GRAIN-INTERIOR PURIFICATION BY FINITE BOUNDARY CAPACITY

Result to be derived

Solute that prefers grain boundaries leaves the grain interiors. For planar boundaries of width w and spacing D, with dilute enrichment ratio K,

x_g = x₀ / [1 + (w/D)(K − 1)].

Here x₀ is the mean solute fraction and x_g the fraction in the interior. The solute part of the interior resistivity is divided by the same bracket.

1. Premises and conventions

Geometry
• Boundaries are parallel layers of width w.
• D is the distance between the centres of neighbouring layers. One period therefore contains a boundary layer of width w and an interior of width D − w.
• The boundary volume fraction is f = w/D, with 0 < f < 1.

Composition
• Boundary and interior have the same density N of sites. Each site holds one host atom or one solute atom.
• x_b and x_g are the fractions of sites occupied by solute in the boundary and in the interior. Each is uniform within its region.
• The metal is closed to solute. The mean fraction x₀, with 0 < x₀ < 1, is fixed.

Energetics
• Moving a solute atom from an interior site to a boundary site, in exchange for a host atom, lowers the energy by ε > 0.
• Solute atoms do not interact. All boundary sites are equivalent, and so are all interior sites.
• The entropy is configurational. Volume and temperature T are fixed, and the solute distribution reaches equilibrium.

Transport
• "Interior resistivity" means the resistivity of a homogeneous crystal with the composition of the interior. Scattering at the boundaries is a separate contribution and is not part of this quantity.
• Solute atoms in the interior scatter independently.

2. Equilibrium between boundary and interior

Take M sites in total, of which fM are boundary sites. The number of arrangements is the product of two binomial coefficients, one for each region. For large numbers of sites, Stirling's formula ln M! ≈ M ln M − M gives the logarithm of each coefficient as −(number of sites) × s(x), where

s(x) = x ln x + (1 − x) ln(1 − x).

With the energy counted from the state in which all solute is in the interior, the free energy per site is

g = −f ε x_b + k_B T [f s(x_b) + (1 − f) s(x_g)].   (1)

The two fractions are tied by conservation of solute:

f x_b + (1 − f) x_g = x₀.   (2)

Hence dx_g/dx_b = −f/(1 − f). Since s′(x) = ln[x/(1 − x)], differentiation of (1) along the constraint gives

dg/dx_b = f { −ε + k_B T ln[x_b/(1 − x_b)] − k_B T ln[x_g/(1 − x_g)] }.

A second differentiation gives

d²g/dx_b² = k_B T f { 1/[x_b(1 − x_b)] + f/[(1 − f) x_g(1 − x_g)] } > 0.

So g is strictly convex and has at most one stationary point, which is then its minimum.

The stationary point exists. At the lower end of the allowed range of x_b, either x_b → 0 or x_g → 1, and the slope tends to −∞. At the upper end, either x_b → 1 or x_g → 0, and the slope tends to +∞. The slope therefore vanishes in between, where

x_b/(1 − x_b) = K x_g/(1 − x_g),   K = exp(ε/k_B T) > 1.   (3)

Solving (3) for x_b:

x_b = K x_g / [1 + (K − 1) x_g].   (4)

The denominator expresses the finite number of boundary sites: x_b stays below 1 for every x_g < 1.

3. Dilute enrichment and the grain concentration

Let (K − 1) x_g ≪ 1. The denominator of (4) is then replaced by 1:

x_b = K x_g.   (5)

Thus K is the enrichment ratio in the dilute regime. Smallness of x_g alone does not justify (5), because x_g is multiplied by K − 1.

Insert (5) into (2):

f K x_g + (1 − f) x_g = x₀.

Collect the terms on the left:

x_g [1 + f(K − 1)] = x₀.

With the purification factor

S = 1 + f(K − 1) = 1 + (w/D)(K − 1),   (6)

the two concentrations are

x_g = x₀/S,   x_b = K x₀/S.   (7)

This is the stated grain concentration. The term −1 in K − 1 arises because the boundary layer replaces interior material of equal width. For K = 1 the solute is uniform and S = 1.

The fraction of all solute that sits in boundaries is

φ = f x_b/x₀ = f K/S.   (8)

The fraction left in the interiors is (1 − f)/S. In the uniform state the interiors hold the fraction 1 − f, so their solute content also falls by the factor S.

4. Error bound for the dilute formula

The replacement made in (5) can be controlled without solving the full problem. Multiply (4) by its denominator and by f:

f K x_g = f x_b + (K − 1) x_g f x_b.

Add (1 − f) x_g to both sides and use (2):

S x_g = x₀ + (K − 1) x_g f x_b.   (9)

Equation (9) holds for the full equilibrium (3). Its last term is positive, so the full x_g is larger than x₀/S. Site saturation weakens purification.

By (2), f x_b < x₀. Equation (9) then gives

S x_g < x₀ + (K − 1) x_g x₀.

Define q = (K − 1) x₀/S. If q < 1, rearrangement gives

1 < S x_g/x₀ < 1/(1 − q).   (10)

The relative excess of the full x_g over the dilute value is therefore less than q/(1 − q). The condition for using (7) is q ≪ 1, which contains given quantities alone.

5. What finite capacity does

Two limits must be distinguished.

Dilute law, strong binding. At fixed f, (7) gives

x_b → x₀/f = x₀ D/w as K → ∞.

The boundary concentration does not grow without limit, because the supply of solute in one period is finite. For x₀ D/w ≪ 1 the layer remains dilute even in this limit.

Full law, strong binding. Substituting (4) into (2) and clearing the denominator yields

(1 − f)(K − 1) x_g² + B x_g − x₀ = 0,   B = S − (K − 1) x₀.   (11)

The left side is −x₀ < 0 at x_g = 0 and K(1 − x₀) > 0 at x_g = 1. One root therefore lies between 0 and 1. The product of the roots is negative, so this is the single positive root:

x_g = 2x₀ / { B + √[B² + 4(1 − f)(K − 1) x₀] }.   (12)

As K → ∞, the product of the two roots tends to zero and their sum tends to (x₀ − f)/(1 − f). This fixes the limit of the positive root:

• If x₀ ≤ f, the sum is negative for every finite K. The positive root is then smaller in magnitude than the negative one, so its square is smaller than the magnitude of their product. Hence x_g → 0.
• If x₀ > f, the positive root tends to (x₀ − f)/(1 − f). The boundary sites are full, and the remaining solute stays in the interiors.

The boundaries can therefore take up all solute in the strong-binding limit if x₀ D ≤ w. This is the capacity condition of the layer.

6. Capture length and grain size

Return to the dilute regime and define the capture length

ℓ = w(K − 1).   (13)

The excess solute per unit boundary area, relative to a layer of interior composition, is

N w(x_b − x_g) = N ℓ x_g.

Thus ℓ is the thickness of interior material that contains as much solute as the boundary excess. Equation (7) becomes

x_g = x₀ D/(D + ℓ).   (14)

Consequences at fixed x₀, w, and K:

• For D = ℓ, which requires K > 2 so that D > w, the interior concentration is half the mean.
• For D ≫ ℓ, x_g tends to x₀. The boundaries take up too little solute per unit volume to change the interior.
• For D ≪ ℓ, x_g approaches x₀ D/ℓ and is proportional to the spacing.
• The derivative dx_g/dD = x₀ ℓ/(D + ℓ)² is positive. Grain growth followed by renewed equilibration returns solute to the interiors.

7. Dependence on equilibration temperature

Keep x₀, f, and ε fixed. From (7), ln x_g = ln x₀ − ln S. Since dK/d(1/T) = (ε/k_B) K,

d ln x_g/d(1/T) = −f K ε/(k_B S) = −φ ε/k_B.   (15)

The interior concentration rises with equilibration temperature. The slope contains the binding energy multiplied by the bound fraction φ. It approaches −ε/k_B when nearly all solute is bound and vanishes when φ → 0.

8. From concentration to interior resistivity

Consider one group of carriers with density n, charge magnitude e, effective mass m*, and speed v. Let Γ be the momentum relaxation rate. In a field of magnitude F, the drift speed u obeys

du/dt = eF/m* − Γu.

Starting from rest, the solution at long times is

u = (eF/m*) ∫₀^∞ exp(−Γt) dt = eF/(m*Γ).

The current density is j = n e u. The resistivity is therefore

ρ = F/j = m*Γ/(n e²).   (16)

The interior contains N x_g solute atoms per unit volume. Each has the momentum-transfer cross-section σ. Independent scattering gives the solute rate N x_g σ v. Let the host rate Γ_h be independent of x_g, and let the two rates add:

Γ = Γ_h + N x_g σ v.

Insertion into (16) gives

ρ = ρ_h + A x_g,   A = m* v N σ/(n e²),   (17)

where ρ_h = m*Γ_h/(n e²). At fixed n, m*, v, and σ, the coefficient A is the same before and after segregation.

For uniformly distributed solute, the solute part is ρ_s,0 = A x₀. After segregation it is

ρ_s = A x_g = A x₀ / [1 + (w/D)(K − 1)] = ρ_s,0/S.   (18)

This proves the resistivity statement. The factor S divides the solute term A x_g. The host term ρ_h is unchanged, so the total interior resistivity falls by a smaller factor whenever ρ_h > 0 and S > 1.

The decrease in interior resistivity is

ρ_s,0 − ρ_s = A x₀ (S − 1)/S.   (19)

It cannot exceed A x₀, the solute resistivity present at the start.

Equation (14) also gives a linear form:

1/ρ_s = [1/(A x₀)] (1 + ℓ/D).   (20)

At fixed x₀, A, w, and K, the inverse solute resistivity is linear in 1/D. The slope divided by the intercept is ℓ.

9. Numerical illustration: copper with trace sulfur

Model. A copper line with trace sulfur is represented by the two-region solid of section 1. The planar boundary spacing is D = 100 nm, and the mean sulfur fraction is x₀ = 10⁻⁵. The solute distribution equilibrates at T = 600 K and is then held fixed.

Three parameters are assumed:
• boundary width w = 0.5 nm;
• binding energy ε = 0.4 eV;
• resistivity coefficient A = 5 × 10⁻⁶ Ω m per unit solute fraction.

The results below belong to this model.

Step 1: enrichment ratio.
K = exp(ε/k_B T) = 2290.

Step 2: purification factor.
The boundary fraction is f = w/D = 0.00500. Equation (6) gives S = 12.4.

Step 3: concentrations.
Equation (7) gives x_g = 8.04 × 10⁻⁷ in the interior and x_b = 0.00184 in the boundary. The boundaries hold the fraction φ = 0.920 of all solute. The capture length is ℓ = 1140 nm, which is larger than D.

Step 4: validity of the dilute law.
The control parameter is q = 0.00184. By (10), the relative excess of the full x_g over the dilute value is below 0.00184. Numerical solution of (2) and (4) gives an excess of 0.00169, in agreement with the bound.

The dilute law (7) is compared with the full law (12) at the larger mean fractions x₀ = 0.001 and 0.01, with x_g/x₀ plotted against the spacing D at fixed T = 600 K, w = 0.5 nm and ε = 0.4 eV. The dilute curve rises with D and passes through one half at D = ℓ. The full curves lie above it, and the more so for the larger x₀, because site saturation weakens purification.

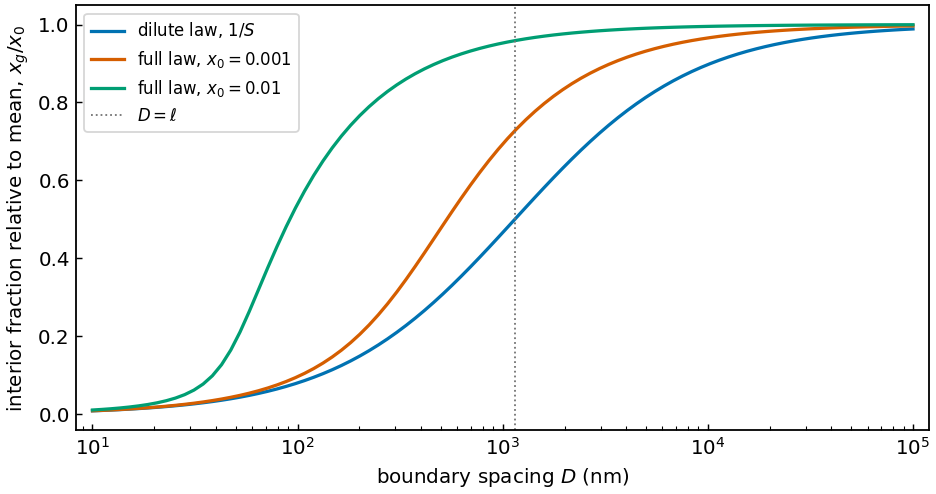

Step 5: interior solute resistivity.
Uniform solute gives ρ_s,0 = A x₀ = 5.00 × 10⁻¹¹ Ω m. After segregation,

ρ_s = ρ_s,0/S = 4.02 × 10⁻¹² Ω m.

The interior solute resistivity of the model falls by the factor 12.4, the same factor by which the interior sulfur concentration falls.